# Interface-state density from the DLTS rate window: limits and scaling

Constant-capacitance deep-level transient spectroscopy (DLTS) follows the gate voltage $V_G$ of a metal–oxide–semiconductor capacitor while its interface states empty after a filling pulse. The signal is $S=V_G(t_1)-V_G(t_2)$, with sampling times $t_1<t_2$ counted from the end of the pulse. In the limit derived below it equals

$$S_0=\frac{q\,kT\,D_{it}}{C_{ox}}\ln\frac{t_2}{t_1}. \tag{1}$$

Here $q$ is the elementary charge, $kT$ the thermal energy, $C_{ox}$ the oxide capacitance per area, and $D_{it}$ the number of states per area and energy. If $D_{it}$ is counted per eV, $kT$ is entered in eV. We write $r=t_2/t_1$ and $L=\ln r$, and $\gamma$ is Euler's constant.

## Premises

1. The silicon is n-type and nondegenerate. The energy $E$ of a state is its depth below the conduction-band edge at the interface, with $0<E<E_g$.
2. Feedback holds the high-frequency depletion capacitance constant, and the states do not follow the probe frequency. This fixes the band bending, the charge in the silicon and the depth $E_F$ of the Fermi level at the interface.
3. The states are independent, have degeneracy factor 1, and exchange electrons with the conduction band alone. No other trapped charge changes.
4. $D_{it}$ and the capture cross-section $\sigma$ do not depend on energy.
5. Every state is full at $t=0$.
6. The trapped charge forms a uniform sheet.

The later sections relax premises 4, 5 and 6 one at a time.

## The signal integral

With thermal velocity $v$ and effective conduction-band density of states $N_c$, define $\nu=\sigma vN_c$. Detailed balance gives the emission and capture rates

$$e_n=\nu\exp(-E/kT),\qquad c_n=\nu\exp(-E_F/kT).$$

By premise 2, $c_n$ is constant in time. The occupancy obeys $\dot f=-e_nf+c_n(1-f)$, so with $f(0)=1$ and $f_\infty=c_n/(e_n+c_n)$,

$$f(t)-f_\infty=\frac{e_n}{e_n+c_n}\exp[-(e_n+c_n)t].$$

At fixed band bending, each trapped electron per unit area raises the gate voltage by $q/C_{ox}$. The voltage therefore falls during emission, and $S$ is positive:

$$S=\frac{qD_{it}}{C_{ox}}\int_0^{E_g}\frac{e_n}{e_n+c_n}\left[e^{-(e_n+c_n)t_1}-e^{-(e_n+c_n)t_2}\right]dE. \tag{2}$$

## Dimensional analysis

The ten quantities $S$, $q$, $kT$, $D_{it}$, $C_{ox}$, $t_1$, $t_2$, $\nu$, $E_F$ and $E_g$ involve four dimensions: charge, energy, area and time. They form six dimensionless groups. One is the ratio of the interface-state capacitance to the oxide capacitance, $\eta=q^2D_{it}/C_{ox}$. Equation (2) is linear in it, so

$$S=\frac{kT}{q}\,\eta\;\Phi\!\left(r,\ \nu t_1,\ \frac{E_F}{kT},\ \frac{E_g}{kT}\right).$$

The signal is thus proportional to $D_{it}$ and to the oxide thickness for small and large $\eta$ alike. At $\eta=1$ its scale equals the thermal voltage $kT/q$.

Suppose that $\Phi$ depends on $r$ alone. Signals from adjacent time intervals add, so $\Phi(rr')=\Phi(r)+\Phi(r')$. A continuous solution is proportional to $\ln r$, which gives the form of (1) up to a constant.

To find the constant and the corrections, substitute $y=(e_n+c_n)t_1$ in (2). Then $dy=-e_nt_1\,dE/kT$, and

$$\frac{S}{S_0}=\frac{G(a)-G(b)}{L},\qquad G(z)=\int_z^\infty\frac{e^{-y}-e^{-ry}}{y}\,dy=\mathrm E_1(z)-\mathrm E_1(rz). \tag{3}$$

Here $\mathrm E_1$ is the exponential integral, and the limits are

$$a=c_nt_1\left[1+e^{-(E_g-E_F)/kT}\right],\qquad b=(\nu+c_n)t_1.$$

Frullani's integral gives $G(0)=L$, and $G(\infty)=0$. Equation (1) is therefore the limit $a\to0$, $b\to\infty$, which we call the **plateau**. When $E_F$ and $E_g-E_F$ are both large compared with $kT$, it is reached for

$$1/\nu\ll t_1<t_2\ll 1/c_n.$$

## Numbers for SiO₂ on silicon

We take $D_{it}$ = 10¹⁰ cm⁻² eV⁻¹, $T$ = 200 K, $t_1$ = 1 ms and $t_2$ = 10 ms. The gap is the compiled value of 1.12 eV at 300 K (Wing 2021), which the model keeps at every temperature. The following parameters are assumed, so all results below belong to the model:

- The oxide is 10 nm thick and has relative permittivity 3.9.
- The cross-section is $\sigma$ = 10⁻¹⁵ cm², independent of temperature.
- At 300 K, $v$ = 10⁷ cm/s and $N_c$ = 3 × 10¹⁹ cm⁻³. They scale as $T^{1/2}$ and $T^{3/2}$, so $\nu\propto T^2$.
- The bias sets $E_F$ = 0.5 eV at each temperature.

These give $C_{ox}$ = 345 nF/cm², $\eta$ = 0.00464 and $\nu$ = 1.33 × 10¹¹ s⁻¹. The plateau signal is **$S_0$ = 0.184 mV**. Conversely, each millivolt of plateau signal stands for 5.43 × 10¹⁰ cm⁻² eV⁻¹.

## Window ratio: signal against energy resolution

In the plateau limit we set $c_n=0$ and let $x=E/kT-\ln(\nu t_1)$ run over the whole real line. A state then enters (2) with the weight

$$w(x)=\exp(-e^{-x})-\exp(-re^{-x}),\qquad \int w\,dx=L.$$

The substitution $u=e^{-x}$ turns the moment generating function into a gamma-function integral. For $s<1$,

$$M(s)=\frac1L\int e^{sx}w\,dx=\Gamma(1-s)\,\frac{r^s-1}{sL}. \tag{4}$$

Its logarithm expands as

$$\ln M=\left(\gamma+\frac L2\right)s+\left(\frac{\pi^2}{6}+\frac{L^2}{12}\right)\frac{s^2}{2}+\frac{\zeta(3)}{3}s^3+O(s^4),$$

where $\zeta$ is the Riemann zeta function. The first two coefficients give the mean depth and the standard deviation of the window:

$$\bar E=kT\left[\ln\!\left(\nu\sqrt{t_1t_2}\right)+\gamma\right],\qquad \delta E=kT\sqrt{\frac{\pi^2}{6}+\frac{L^2}{12}}. \tag{5}$$

In the model, $\bar E$ = 0.352 eV and $\delta E$ = 24.9 meV.

**Narrow window, $L\ll\pi\sqrt2$.** The width tends to a thermal floor,

$$\delta E\simeq\frac{\pi kT}{\sqrt6}\left(1+\frac{L^2}{4\pi^2}\right),$$

which is 22.1 meV here. Reducing $L$ lowers the signal linearly, while the width changes in second order.

**Wide window, $L\gg\pi\sqrt2$.** The weight approaches a box of unit height between $x=0$ and $x=L$, and

$$\delta E\simeq\frac{kTL}{\sqrt{12}}\left(1+\frac{\pi^2}{L^2}\right).$$

Signal and width now grow in proportion.

**Crossover.** The two terms under the root in (5) are equal at $L=\pi\sqrt2$, or $r$ = 85.0. At 200 K the trade runs as follows.

| $r$ | $S_0$ (mV) | $\delta E$ (meV) |
|---|---|---|
| 2 | 0.0554 | 22.4 |
| 10 | 0.184 | 24.9 |
| 100 | 0.368 | 31.8 |
| 1000 | 0.552 | 40.9 |

## Sampling time and temperature: the ends of the plateau

Expanding the integrand of $G$ gives its small-argument form, and integrating by parts gives its large-argument form. The series of $\mathrm E_1(z)$ covers the range between them:

$$G(z)\simeq\begin{cases}L-(r-1)z+\tfrac14(r^2-1)z^2, & rz\ll1,\\ -\gamma-\ln z+z, & z\ll1\ll rz,\\ \dfrac{e^{-z}}{z}\left(1-\dfrac1z\right), & z\gg1,\ (r-1)z\gg1.\end{cases} \tag{6}$$

**Early sampling.** For $rb\ll1$ even the shallowest states have had little time to emit. The first line of (6) gives

$$\frac{S}{S_0}\simeq\frac{(r-1)(b-a)}{L}\left[1-\frac{(r+1)(a+b)}{4}\right].$$

Since $b-a\simeq\nu t_1$, the signal is proportional to $\sigma(t_2-t_1)$ in this regime. The approach to the plateau is governed by $b\approx1$, that is $t_1\approx1/\nu$ = 7.50 ps. Beyond it, the relative loss $G(b)/L$ is below $e^{-b}/(bL)$. The model has $b$ = 1.33 × 10⁸, and we drop $G(b)$ from here on.

**Late sampling or high temperature.** The exponential in the bracket of $a$ is 2.4 × 10⁻¹⁶ at 200 K, so $a\simeq c_nt_1$. For $c_nt_2\ll1$ the leading correction is

$$\frac{S}{S_0}\simeq1-\frac{c_n(t_2-t_1)}{L}.$$

With $1/c_n$ = 29.8 s, the relative loss is 1.3 × 10⁻⁴. In the opposite regime, the third line of (6) gives $S/S_0\simeq e^{-a}/(aL)$: the states have reached equilibrium before the first sample is taken.

**Crossover.** For large $r$, the middle line of (6) puts the half-signal point at $a\simeq e^{-\gamma}/\sqrt r$. By (5), this is the condition $\bar E=E_F$, so the signal is halved when the window centre reaches the Fermi level. In the model, $\bar E=E_F$ at 275 K. Solving (3) gives half signal at 277 K and a loss of 1% at 232 K.

The table lists the plateau quantities from (1) and (5), followed by the factor $G(a)/L$ that multiplies $S_0$.

| $T$ (K) | $\bar E$ (eV) | $\delta E$ (meV) | $S_0$ (mV) | $S/S_0$ |
|---|---|---|---|---|
| 100 | 0.164 | 12.4 | 0.0921 | 1.000 |
| 200 | 0.352 | 24.9 | 0.184 | 1.000 |
| 250 | 0.450 | 31.1 | 0.230 | 0.935 |
| 275 | 0.499 | 34.2 | 0.253 | 0.552 |
| 300 | 0.549 | 37.3 | 0.276 | 0.069 |

Inverting (1) above the crossover temperature returns a density that falls with depth, although the density in the model is flat.

The signal rises in proportion to $T$ along the plateau line, falls 1% below it at 232 K, and then collapses as the window centre passes the Fermi level at 275 K. The curves are the full result (3) and the plateau value (1) against temperature, with $D_{it}$ = 10¹⁰ cm⁻² eV⁻¹, $E_F$ = 0.5 eV, $t_1$ = 1 ms and $t_2$ = 10 ms held fixed.

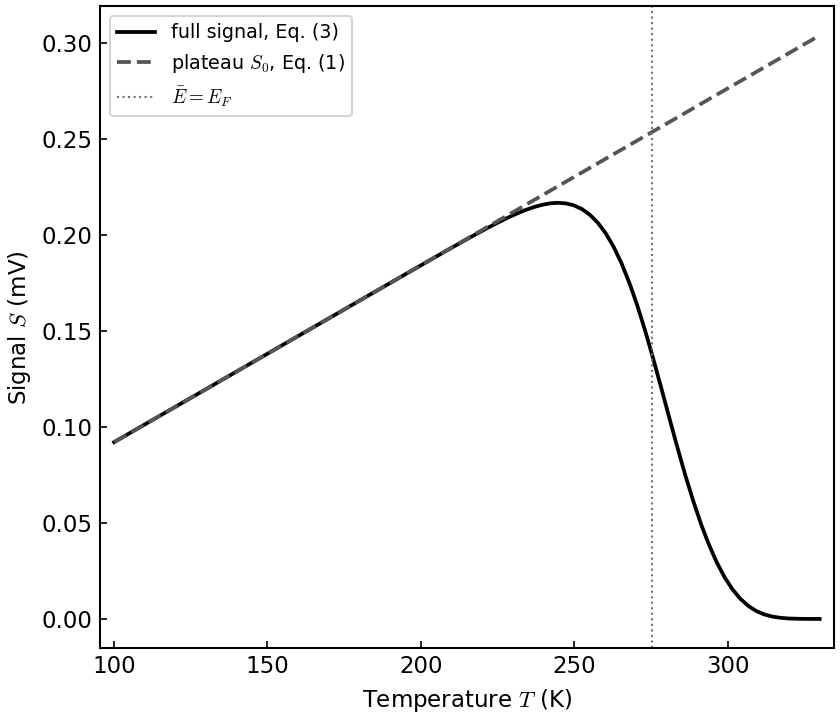

## A sloping density of states

On the plateau, let $D_{it}(E)=D_{it}(\bar E)\exp[(E-\bar E)/E_s]$ and put $s=kT/E_s$, of either sign. By (4), the density inferred from (1) exceeds $D_{it}(\bar E)$ by the factor

$$R(s)=e^{-s(\gamma+L/2)}M(s)=\Gamma(1-s)\,e^{-\gamma s}\,\frac{\sinh(sL/2)}{sL/2}.$$

Jensen's inequality gives $R\ge1$.

**Gentle slope.** The linear term vanishes because the result is assigned to the mean depth:

$$R\simeq1+\frac12\left(\frac{\delta E}{E_s}\right)^2+\frac{\zeta(3)}{3}s^3.$$

The crossover therefore lies at $\lvert E_s\rvert\approx\delta E$. For an assumed $E_s$ = 0.1 eV, $R$ = 1.034, and the expansion gives 1.033.

**Steep rise with depth.** On the deep side $w\simeq(r-1)e^{-x}$, so $R$ diverges as $2e^{-\gamma}\sinh(L/2)/[L(1-s)]$ when $s\to1$. For $s\ge1$ the integral depends on the finite depth of the gap, and (1) no longer measures a local density.

**Steep rise towards the conduction band.** For large negative $s$, the product $e^{sx}w$ peaks at $x\simeq-\ln\lvert s\rvert$. The signal then comes from states shallower than $kT\ln(\nu t_1)$ by $kT\ln\lvert s\rvert$.

## The capture cross-section

A constant $\sigma$ cancels from (1), but it sets the energy axis through (5). A factor of 10 in $\sigma$ shifts $\bar E$ by $kT\ln10$, which is 39.7 meV at 200 K.

Now let $\sigma=\sigma_0\exp(-E/E_\sigma)$ with $E_\sigma>0$. The emission rate is still exponential in $E$, with $1/kT$ replaced by $1/kT+1/E_\sigma$. The plateau signal becomes

$$S=\frac{S_0}{1+kT/E_\sigma}.$$

For $kT\ll E_\sigma$ the factor is $1-kT/E_\sigma$. For $kT\gg E_\sigma$ the signal saturates at $(qE_\sigma D_{it}L/C_{ox})(1-E_\sigma/kT)$, and the crossover is at $kT=E_\sigma$. A slope in $\sigma$ thus enters in first order, whereas a slope in $D_{it}$ enters in second order. An assumed $E_\sigma$ = 0.1 eV gives $S/S_0$ = 0.853.

## The filling pulse

Let a pulse of length $t_p$ start from equilibrium and hold a constant electron density $n_p$ at the interface, and omit emission during the pulse. Then $\dot f=c_p(1-f)$ with $c_p=\sigma vn_p$. The initial excess $f(0)-f_\infty$ of every state, and hence $S$, is multiplied by

$$1-\exp(-c_pt_p).$$

A short pulse gives the factor $c_pt_p(1-c_pt_p/2)$, so the signal measures the product $\sigma D_{it}$. A long pulse leaves the relative deficit $\exp(-c_pt_p)$. For an assumed $n_p$ = 10¹⁷ cm⁻³, the crossover lies at $1/c_p$ = 1.22 ns, and the deficit is 1% at 5.64 ns.

## Gate area and discrete states

Let the states under a gate of area $A$ be Poisson-distributed in position and energy, with each electron shifting the gate voltage by $q/(C_{ox}A)$. Averaged over many transients on the plateau, a state contributes this step times $w(x)$. By Campbell's theorem, the variance between devices involves

$$\int w^2dx=\ln\frac{(1+r)^2}{4r}=2\ln\cosh\frac L2,$$

which is a sum of two Frullani integrals. The relative standard deviation of the signal is

$$\frac{\delta S}{S_0}=\sqrt{\frac{A^*}{A}},\qquad A^*=\frac{2\ln\cosh(L/2)}{L^2\,kT\,D_{it}}.$$

For small $L$ this tends to $(1-L^2/48)/(2\sqrt{AkTD_{it}})$. For large $L$ it tends to $(1-\ln2/L)/\sqrt{AkTD_{it}L}$, where $AkTD_{it}L$ is the mean number of states in the window.

The model has $A^*$ = 1.21 × 10⁻⁹ cm². An assumed gate of 10⁻³ cm² holds 3.97 × 10⁵ states in the window and has a scatter of 0.110%. For $A\lesssim A^*$ the scatter equals or exceeds the mean, and (1) describes the average over devices.

## Crossovers at a glance

| Parameter | Crossover | Model value | Small side | Large side |
|---|---|---|---|---|
| $r$ | $L=\pi\sqrt2$ | 85.0 | thermal width | width $\propto L$ |
| $t_1$ | $\nu t_1\approx1$ | 7.50 ps | $S\propto t_2-t_1$ once $\nu t_2\ll1$ | plateau |
| $T$ | $\bar E=E_F$ | 275 K | $S\propto T$ | signal cut off |
| $\lvert E_s\rvert$ | $\delta E$ | 24.9 meV | nonlocal average | local density |
| $E_\sigma$ | $kT$ | 17.2 meV | $S\propto E_\sigma$ | $S\propto kT$ |
| $t_p$ | $c_pt_p=1$ | 1.22 ns | $S\propto t_p$ | full signal |
| $A$ | $A^*$ | 1.21 × 10⁻⁹ cm² | single states | continuum |